\appendix
\section{The ends of a via and the pulse on-time}
\label{app:ends}

A plating pulse of sidewall current density $i$ exhausts the copper ions in a long via of radius $R$ after the time $t_0=nFc_0R/(2i)$, where $c_0$ is their initial concentration, $n$ their charge number and $F$ the Faraday constant. This result assumes that the point considered is far from both the mouth and the floor of the via. Without that assumption the copper runs out first at the floor. A floor that plates at the same current density as the sidewall shortens the on-time by $R\sqrt{t_0/(\pi D)}$ to first order, with $D$ the diffusion coefficient of the ions, while supply through the mouth lengthens it.

\subsection{Model}

The via is a circular cylinder of radius $R$ and depth $L$. The coordinate $r$ is the distance from the axis and $x$ is the height above the floor, so that the floor lies at $x=0$ and the mouth at $x=L$. The following premises hold throughout.
\begin{enumerate}
\item The ions move by diffusion with constant $D$. The model contains no convection and no migration, and the walls do not move during the pulse.
\item The concentration $c(r,x,t)$ equals $c_0$ everywhere when the current is switched on at $t=0$.
\item The sidewall carries a uniform, constant current density $i$, and the floor a uniform, constant current density $\beta i$ with $\beta\ge0$. Cathodic current counts as positive, and all of it deposits copper, with $n$ electrons per ion.
\item The bath holds the mean concentration over the mouth at $c_0$.
\item The on-time $t_{\mathrm{on}}$ is the first time at which the mean concentration over a cross-section reaches zero at some height.
\end{enumerate}
The concentration then obeys
\begin{equation}
\frac{\partial c}{\partial t}
=D\left[\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial c}{\partial r}\right)+\frac{\partial^2c}{\partial x^2}\right],
\label{eq:diff}
\end{equation}
and Faraday's law fixes the fluxes into the two plating surfaces:
\begin{equation}
-D\left.\frac{\partial c}{\partial r}\right|_{r=R}=\frac{i}{nF},
\qquad
D\left.\frac{\partial c}{\partial x}\right|_{x=0}=\frac{\beta i}{nF}.
\label{eq:flux}
\end{equation}

\subsection{Where the assumption enters}

The mean over a cross-section is $\bar c(x,t)=(2/R^2)\int_0^R c\,r\,dr$. When Eq.~\eqref{eq:diff} is multiplied by $2r/R^2$ and integrated over $r$, the radial term becomes $(2D/R)\,\partial c/\partial r$ at $r=R$, which Eq.~\eqref{eq:flux} prescribes. Hence
\begin{equation}
\frac{\partial\bar c}{\partial t}=D\frac{\partial^2\bar c}{\partial x^2}-S,
\qquad
S=\frac{2i}{nFR}.
\label{eq:mean}
\end{equation}
This step uses no information about the shape of the radial profile. The sidewall acts on the mean as a uniform sink of strength $S$.

The assumption that both ends are far away enters at the next step, as the deletion of the axial term $D\,\partial^2\bar c/\partial x^2$. Each slice of the via is then a closed reservoir, and
\begin{equation}
\bar c=c_0-\frac{2it}{nFR},
\qquad
t_0=\frac{c_0}{S}=\frac{nFc_0R}{2i}.
\label{eq:zero}
\end{equation}
This solution violates the condition at the mouth, where the mean must stay at $c_0$. For $\beta>0$ it also violates the condition at the floor, where a nonzero slope must carry copper to the surface.

To drop the assumption we keep the axial term and work with the deficit $u=c_0-\bar c$. Since $\beta i/(nF)=\beta SR/2$, the deficit satisfies
\begin{equation}
\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2}+S,
\qquad
-D\left.\frac{\partial u}{\partial x}\right|_{x=0}=\frac{\beta SR}{2},
\qquad
u(L,t)=u(x,0)=0 .
\label{eq:u}
\end{equation}

\subsection{Where and whether the copper runs out}

The sources in Eq.~\eqref{eq:u} are non-negative, so $u\ge0$ by the maximum principle for the diffusion equation. The slope $\partial u/\partial x$ obeys the source-free diffusion equation and starts from zero. It is non-positive at the floor by the flux condition, and non-positive at the mouth because $u$ falls to zero there. The maximum principle then makes it non-positive at every height. The largest deficit therefore lies at the floor, and the on-time is fixed by
\begin{equation}
u(0,t_{\mathrm{on}})=c_0 .
\label{eq:crit}
\end{equation}
The point that decides the on-time is thus one of the two that the assumption excludes.

For any delay $\delta>0$, the difference $u(x,t+\delta)-u(x,t)$ obeys the source-free problem with non-negative initial values. The deficit consequently rises with time toward the steady solution of Eq.~\eqref{eq:u},
\begin{equation}
u_\infty(x)=\frac{S}{2D}\left[L^2-x^2+\beta R\,(L-x)\right].
\label{eq:steady}
\end{equation}
Setting $u_\infty(0)=c_0$ defines the threshold current density
\begin{equation}
i_*=\frac{nFc_0DR}{L\,(L+\beta R)} .
\label{eq:istar}
\end{equation}
For $i>i_*$ the on-time is finite. For $i<i_*$ the mouth keeps the mean concentration positive at all times, although Eq.~\eqref{eq:zero} still gives a finite $t_0$. In what follows $i>i_*$.

\subsection{Solution with both ends}

Let $\hat u(x,s)$ be the Laplace transform of $u$ in time, and let $q=\sqrt{s/D}$. Equation~\eqref{eq:u} becomes $s\hat u=D\,\partial^2\hat u/\partial x^2+S/s$, and the solution that meets both end conditions is
\begin{equation}
\hat u=\frac{S}{s^2}\left[1-\frac{\cosh qx}{\cosh qL}\right]
+\frac{\beta SR}{2Dqs}\,\frac{\sinh q(L-x)}{\cosh qL}.
\label{eq:laplace}
\end{equation}
The term $S/s^2$ reproduces Eq.~\eqref{eq:zero}. The ratio of hyperbolic cosines describes supply through the mouth, and the last term describes consumption at the floor.

The expansion $1/\cosh qL=2\sum_{m\ge0}(-1)^m e^{-(2m+1)qL}$ reduces Eq.~\eqref{eq:laplace} to terms of two types. With the diffusion length $\ell=2\sqrt{Dt}$ and a distance $y\ge0$, their inverse transforms are
\begin{equation}
\frac{e^{-qy}}{s^2}\;\longleftrightarrow\;t\,M\!\left(\frac{y}{\ell}\right),
\qquad
\frac{e^{-qy}}{qs}\;\longleftrightarrow\;\frac{\ell}{\sqrt\pi}\,P\!\left(\frac{y}{\ell}\right),
\label{eq:pairs}
\end{equation}
where
\begin{align}
M(\xi)&=(1+2\xi^2)\operatorname{erfc}\xi-\frac{2\xi}{\sqrt\pi}\,e^{-\xi^2},
\label{eq:M}\\
P(\xi)&=e^{-\xi^2}-\sqrt\pi\,\xi\operatorname{erfc}\xi .
\label{eq:P}
\end{align}
Both time functions in Eq.~\eqref{eq:pairs} solve the source-free diffusion equation and vanish as $t\to0$ for $y>0$. At $y=0$ the first has the value $t$ and the second has the slope $-1$, and these boundary values fix the transforms shown.

The two profile functions satisfy
\begin{equation}
M(0)=P(0)=1,
\qquad
P'=-\sqrt\pi\operatorname{erfc}\xi,
\qquad
M'=-\frac{4}{\sqrt\pi}\,P,
\label{eq:deriv}
\end{equation}
and both vanish at infinity. They are therefore positive and decreasing. Integrating the inequality $\operatorname{erfc}\xi<e^{-\xi^2}/(\sqrt\pi\,\xi)$ once and twice from $\xi>0$ to infinity gives
\begin{equation}
P(\xi)<\frac{e^{-\xi^2}}{2\xi^2},
\qquad
M(\xi)<\frac{e^{-\xi^2}}{\sqrt\pi\,\xi^3}.
\label{eq:tails}
\end{equation}

Term-by-term inversion of Eq.~\eqref{eq:laplace} yields
\begin{equation}
u(x,t)=St\left[1-\mathcal M(x,t)+\frac{\beta R}{\sqrt{\pi Dt}}\,\mathcal P(x,t)\right],
\label{eq:full}
\end{equation}
with
\begin{align}
\mathcal M&=\sum_{m=0}^\infty(-1)^m\left[M\!\left(\frac{(2m+1)L-x}{\ell}\right)+M\!\left(\frac{(2m+1)L+x}{\ell}\right)\right],
\label{eq:Msum}\\
\mathcal P&=\sum_{m=0}^\infty(-1)^m\left[P\!\left(\frac{2mL+x}{\ell}\right)-P\!\left(\frac{(2m+2)L-x}{\ell}\right)\right].
\label{eq:Psum}
\end{align}
Equation~\eqref{eq:full} gives the assumption a quantitative meaning. When $x\gg\ell$ and $L-x\gg\ell$, every argument in the sums is large, Eq.~\eqref{eq:tails} suppresses both corrections, and Eq.~\eqref{eq:zero} is recovered. A region of this kind requires $L\gg4\sqrt{Dt}$.

A second form of the solution follows from expanding $u_\infty$ in the modes $\cos(\mu_kx/L)$, with $\mu_k=(k+\tfrac12)\pi$, which have zero slope at the floor and vanish at the mouth. Each mode of $u-u_\infty$ decays at the rate $\mu_k^2D/L^2$, so that
\begin{equation}
u=u_\infty-\frac{2SL^2}{D}\sum_{k=0}^\infty
\left[\frac{(-1)^k}{\mu_k^3}+\frac{\beta R}{2L\mu_k^2}\right]
\cos\frac{\mu_kx}{L}\;e^{-\mu_k^2Dt/L^2}.
\label{eq:modes}
\end{equation}

\subsection{First correction to the on-time}

We introduce the scaled time $\theta=t/t_0$ and the two parameters
\begin{equation}
\varepsilon=\frac{R}{\sqrt{\pi Dt_0}}=\sqrt{\frac{2iR}{\pi nFc_0D}},
\qquad
\Lambda_0=\frac{L}{2\sqrt{Dt_0}} .
\label{eq:params}
\end{equation}
The window $R^2/D\ll t_0\ll L^2/D$ corresponds to small $\varepsilon$ and large $\Lambda_0$. With $\Lambda=\Lambda_0/\sqrt\theta$, Eq.~\eqref{eq:full} at $x=0$ turns the criterion \eqref{eq:crit} into $G(\theta)=1$, where $G=u(0,t)/c_0$ is
\begin{equation}
\begin{split}
G(\theta)={}&\theta\left[1-2\sum_{m=0}^\infty(-1)^mM\bigl((2m+1)\Lambda\bigr)\right]\\
&+\beta\varepsilon\sqrt\theta\left[1+2\sum_{m=1}^\infty(-1)^mP(2m\Lambda)\right].
\end{split}
\label{eq:G}
\end{equation}

\paragraph{The floor.}
As $\Lambda_0\to\infty$ both sums vanish, and the criterion becomes
\begin{equation}
\theta+\beta\varepsilon\sqrt\theta=1 .
\label{eq:quad}
\end{equation}
This is a quadratic equation for $\sqrt\theta$, whose positive root gives
\begin{equation}
\theta_{\mathrm f}=\left(\sqrt{1+\frac{\beta^2\varepsilon^2}{4}}-\frac{\beta\varepsilon}{2}\right)^2
=1-\beta\varepsilon+\frac{\beta^2\varepsilon^2}{2}+O(\beta^3\varepsilon^3).
\label{eq:thf}
\end{equation}
The on-time of a very deep via is $t_{\mathrm f}=\theta_{\mathrm f}t_0$, or to first order
\begin{equation}
t_{\mathrm f}\simeq t_0\,(1-\beta\varepsilon)=t_0-\beta R\sqrt{\frac{t_0}{\pi D}} .
\label{eq:first}
\end{equation}
This correction does not contain $L$, so it persists however deep the via is made.

Its form follows from a copper balance. By Eq.~\eqref{eq:deriv} the integral of $P$ from zero to infinity is $\sqrt\pi/4$, so the layer depleted by the floor has the effective thickness $\sqrt\pi\,\ell/4=\sqrt{\pi Dt}/2$. The floor has removed the amount $\beta SRt/2$ per unit area from this layer. The quotient of the two is the extra deficit $\beta SR\sqrt{t/(\pi D)}$ at the floor. The sidewall needs the time $\beta R\sqrt{t/(\pi D)}$ to remove as much, and at $t=t_0$ this is the time lost in Eq.~\eqref{eq:first}.

Both sums in Eq.~\eqref{eq:G} alternate with decreasing terms, so each has the sign of its first term and neither bracket exceeds unity. Thus $G(\theta)\le\theta+\beta\varepsilon\sqrt\theta$ at any depth. Equation~\eqref{eq:quad} also gives $\theta_{\mathrm f}=1-\beta\varepsilon\sqrt{\theta_{\mathrm f}}\ge1-\beta\varepsilon$. Together these inequalities yield
\begin{equation}
t_0\,(1-\beta\varepsilon)\le t_{\mathrm f}\le t_{\mathrm{on}} .
\label{eq:bound}
\end{equation}
A pulse shorter than $t_{\mathrm f}$ therefore leaves the mean concentration positive at every height, whatever the depth of the via.

\paragraph{The mouth.}
At finite depth the leading term of the sums is $-2\theta M(\Lambda)$. Its factor 2 arises because the two terms with $m=0$ in Eq.~\eqref{eq:Msum}, the mouth layer and its reflection in the floor, coincide at $x=0$. The criterion becomes
\begin{equation}
\theta+\beta\varepsilon\sqrt\theta-2\theta M(\Lambda)=1,
\label{eq:trunc}
\end{equation}
and the alternating-series estimate bounds the terms omitted from $G$ by
\begin{equation}
\Delta=2\theta M(3\Lambda)+2\beta\varepsilon\sqrt\theta\,P(2\Lambda).
\label{eq:rem}
\end{equation}
Evaluating the two small terms of Eq.~\eqref{eq:trunc} at $\theta=1$ gives the first correction from both ends:
\begin{equation}
t_{\mathrm{on}}\simeq\frac{nFc_0R}{2i}\left[1-\beta\varepsilon+2M(\Lambda_0)\right].
\label{eq:both}
\end{equation}
The two contributions have opposite signs. The floor term is a power of $\varepsilon$, whereas by Eq.~\eqref{eq:tails} the mouth term lies below $2e^{-\Lambda_0^2}/(\sqrt\pi\,\Lambda_0^3)$. The floor supplies the leading correction when $2M(\Lambda_0)\ll\beta\varepsilon$, and the mouth supplies it when the floor carries no current.

Equation~\eqref{eq:both} is refined by linearising Eq.~\eqref{eq:trunc} about $\theta_{\mathrm f}$. Equations~\eqref{eq:M}--\eqref{eq:deriv} give $d[\theta M(\Lambda)]/d\theta=\operatorname{erfc}\Lambda$, so that with $\Lambda_{\mathrm f}=\Lambda_0/\sqrt{\theta_{\mathrm f}}$
\begin{equation}
\frac{t_{\mathrm{on}}}{t_0}\simeq\theta_{\mathrm f}
+\frac{2\theta_{\mathrm f}M(\Lambda_{\mathrm f})}
{1+\beta\varepsilon/(2\sqrt{\theta_{\mathrm f}})-2\operatorname{erfc}\Lambda_{\mathrm f}} .
\label{eq:newton}
\end{equation}

\subsection{Size of the correction}

Consider a via with $R=2.5~\mu$m and $L=80~\mu$m, plated from Cu$^{2+}$ ($n=2$) at $i=10$~mA\,cm$^{-2}$. We assume a model electrolyte with $c_0=500$~mol\,m$^{-3}$ and $D=500~\mu$m$^2$\,s$^{-1}$, and we assume $\beta=1$, so that floor and sidewall carry the same current density. All the numbers below belong to this model.

Equation~\eqref{eq:zero} gives $t_0=1.206$~s, which lies between $R^2/D=12.5$~ms and $L^2/D=12.8$~s. The applied current density exceeds the threshold $i_*=1.83$~mA\,cm$^{-2}$, so the copper does run out. The parameters of Eq.~\eqref{eq:params} are $\varepsilon=0.0574$ and $\Lambda_0=1.63$.

In Eq.~\eqref{eq:both} the floor shortens the on-time by 5.74\,\%, or 69.3~ms, and the mouth lengthens it by 0.91\,\%, or 11.0~ms. The floor term is the larger by a factor of 6.3. The corrected on-time is 1.148~s.

Numerical solution of $G(\theta)=1$, with three terms in each sum, gives
\begin{equation}
t_{\mathrm{on}}=1.147~\mathrm{s},
\qquad
\frac{t_{\mathrm{on}}-t_0}{t_0}=-4.88\,\% .
\label{eq:number}
\end{equation}
The mode series \eqref{eq:modes} with 25 terms gives the same root to within one part in a million. At this root the bound \eqref{eq:rem} amounts to 64 parts per billion. Equation~\eqref{eq:both} differs from the root by 0.61~ms, and Eq.~\eqref{eq:newton} by 4.1~$\mu$s. The two lower bounds in Eq.~\eqref{eq:bound} are 1.137~s and 1.139~s. If the floor carries no current ($\beta=0$), the root moves to 1.218~s, which is 0.95\,\% above $t_0$.

\paragraph{The profile at the end of the pulse.}
At $t=t_{\mathrm{on}}$ the diffusion length is $\ell=47.9~\mu$m. This exceeds half the depth, so no cross-section is more than one diffusion length from both ends. Equation~\eqref{eq:zero} predicts the uniform value $\bar c/c_0=1-\theta=0.0488$ at that time. According to Eq.~\eqref{eq:full}, the mouth adds $\theta\mathcal M$ to this value and the floor subtracts $\beta\varepsilon\sqrt\theta\,\mathcal P$. Table~\ref{tab:profile} lists both terms. At half depth the mouth term outweighs the floor term, and the remaining concentration is 2.8 times that of Eq.~\eqref{eq:zero}. The relative error of the assumption is thus larger for the concentration remaining at half depth than for the on-time.

\begin{table}[ht]
\centering
\caption{Contributions of the two ends to the mean concentration at $t=t_{\mathrm{on}}$ in the model via, in units of $c_0$.}
\label{tab:profile}
\begin{tabular}{cccc}
\hline
$x/L$ & gain $\theta\mathcal M$ & loss $\beta\varepsilon\sqrt\theta\,\mathcal P$ & $\bar c/c_0$\\
\hline
0 & 0.0072 & 0.0560 & 0\\
1/4 & 0.0215 & 0.0241 & 0.0463\\
1/2 & 0.0950 & 0.0082 & 0.1357\\
3/4 & 0.3353 & 0.0021 & 0.3821\\
\hline
\end{tabular}
\end{table}

\paragraph{Dependence on current and depth.}
Both $\varepsilon$ and $\Lambda_0$ grow as $\sqrt i$. A higher current density therefore strengthens the floor term of Eq.~\eqref{eq:both} and weakens the mouth term. In Table~\ref{tab:current} the mouth prevails at the lowest current density, where $t_{\mathrm{on}}>t_0$. At the two highest current densities $t_{\mathrm{on}}$ agrees with the deep-via value $t_{\mathrm f}$ to within one part in a thousand.

\begin{table}[ht]
\centering
\caption{On-time of the model via at four current densities. The time $t_{\mathrm{on}}$ is the root of $G(\theta)=1$.}
\label{tab:current}
\begin{tabular}{ccccccc}
\hline
$i$ (mA\,cm$^{-2}$) & $\varepsilon$ & $\Lambda_0$ & $t_0$ (s) & $t_{\mathrm f}$ (s) & $t_{\mathrm{on}}$ (s) & $t_{\mathrm{on}}/t_0$\\
\hline
5 & 0.0406 & 1.15 & 2.412 & 2.316 & 2.486 & 1.031\\
10 & 0.0574 & 1.63 & 1.206 & 1.139 & 1.147 & 0.951\\
20 & 0.0812 & 2.30 & 0.603 & 0.556 & 0.556 & 0.922\\
40 & 0.115 & 3.26 & 0.302 & 0.269 & 0.269 & 0.892\\
\hline
\end{tabular}
\end{table}

At fixed time and current the deficit at the floor grows with depth. This follows from the maximum principle, because the deficit of a deeper via is positive at the height where that of a shallower via is held at zero. The two end effects therefore cancel at a single depth, given by $G(1)=1$. At 10~mA\,cm$^{-2}$ this depth is 58.2~$\mu$m, and Eq.~\eqref{eq:zero} overestimates the on-time of every deeper via of the same radius.

The on-time falls through $t_0$ at this depth and levels off at $t_{\mathrm f}=1.139$~s, because the gain from the mouth dies away while the loss to the floor remains. The figure shows the root of $G(\theta)=1$ and the first correction \eqref{eq:both} against $L$, at fixed $R=2.5~\mu$m, $i=10$~mA\,cm$^{-2}$ and $\beta=1$ in the model electrolyte. The first correction follows the root closely in deep vias but falls short of it in the shallowest, where the mouth term is no longer small.

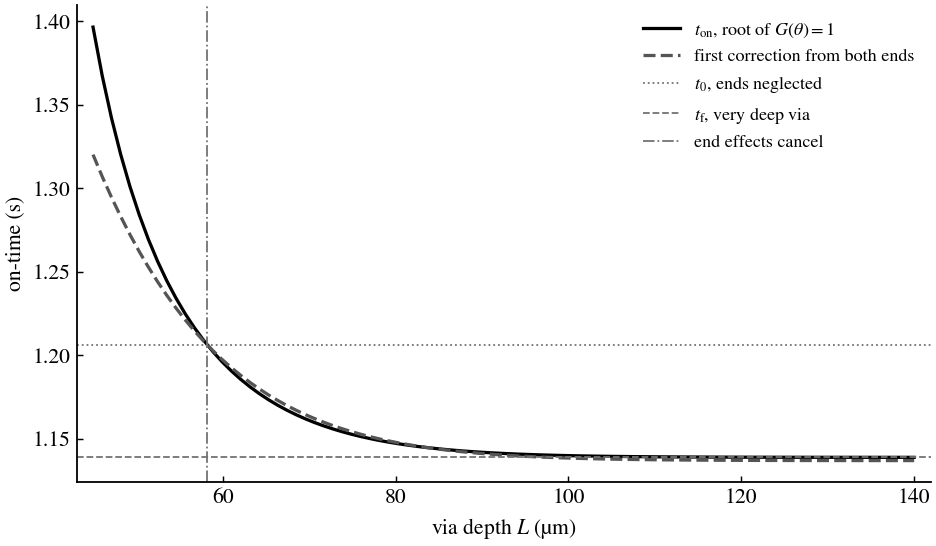

The deficit at fixed time is proportional to $i$. To sustain a pulse of the full length 1.206~s in the 80~$\mu$m via, the current density must therefore be divided by $G(1)=1.048$, which lowers it to 9.54~mA\,cm$^{-2}$.

\subsection{Order of the radial variation and range of validity}

Premise~5 refers to the mean, whereas the sidewall sees the local concentration. To compare the two, write $c=\bar c(x,t)+w(r,t)$ and take the radial profile across the mouth to be the same function $w$. Equations~\eqref{eq:diff} and \eqref{eq:flux} are then satisfied by
\begin{equation}
w=-\frac{S}{4D}\left(r^2-\frac{R^2}{2}\right)
+\sum_{k=1}^\infty b_kJ_0\!\left(\frac{j_kr}{R}\right)e^{-j_k^2Dt/R^2},
\label{eq:radial}
\end{equation}
where $J_0$ and $J_1$ are Bessel functions, $j_k$ are the positive zeros of $J_1$, and the coefficients $b_k$ make $w$ vanish at $t=0$. The slowest mode has the decay time $R^2/(j_1^2D)$, which is 0.851~ms in the model via. After the modes have decayed, the concentration at the sidewall lies below the mean by $SR^2/(8D)$. It reaches zero at the rim of the floor when
\begin{equation}
G(\theta)=1-\frac{R^2}{8Dt_0}=1-\frac{\pi\varepsilon^2}{8}.
\label{eq:wall}
\end{equation}
This change is of second order in $\varepsilon$ and leaves the first-order term of Eq.~\eqref{eq:first} unaltered. In the model via it shortens the on-time by 1.57~ms, against 69.3~ms for the first-order floor term.

Under premises 1--5, Eqs.~\eqref{eq:full}, \eqref{eq:G} and \eqref{eq:bound} hold for any $\varepsilon$ and $\Lambda_0$ with $i>i_*$, up to the time $t_{\mathrm{on}}$. The expansion \eqref{eq:both} requires in addition $\beta\varepsilon\ll1$ and $2\operatorname{erfc}\Lambda_0\ll1$, and its use for the concentration at the sidewall requires $t_0\gg R^2/D$. Within this range the on-time reduces to $nFc_0R/(2i)$ as both $\beta\varepsilon$ and $2M(\Lambda_0)$ tend to zero.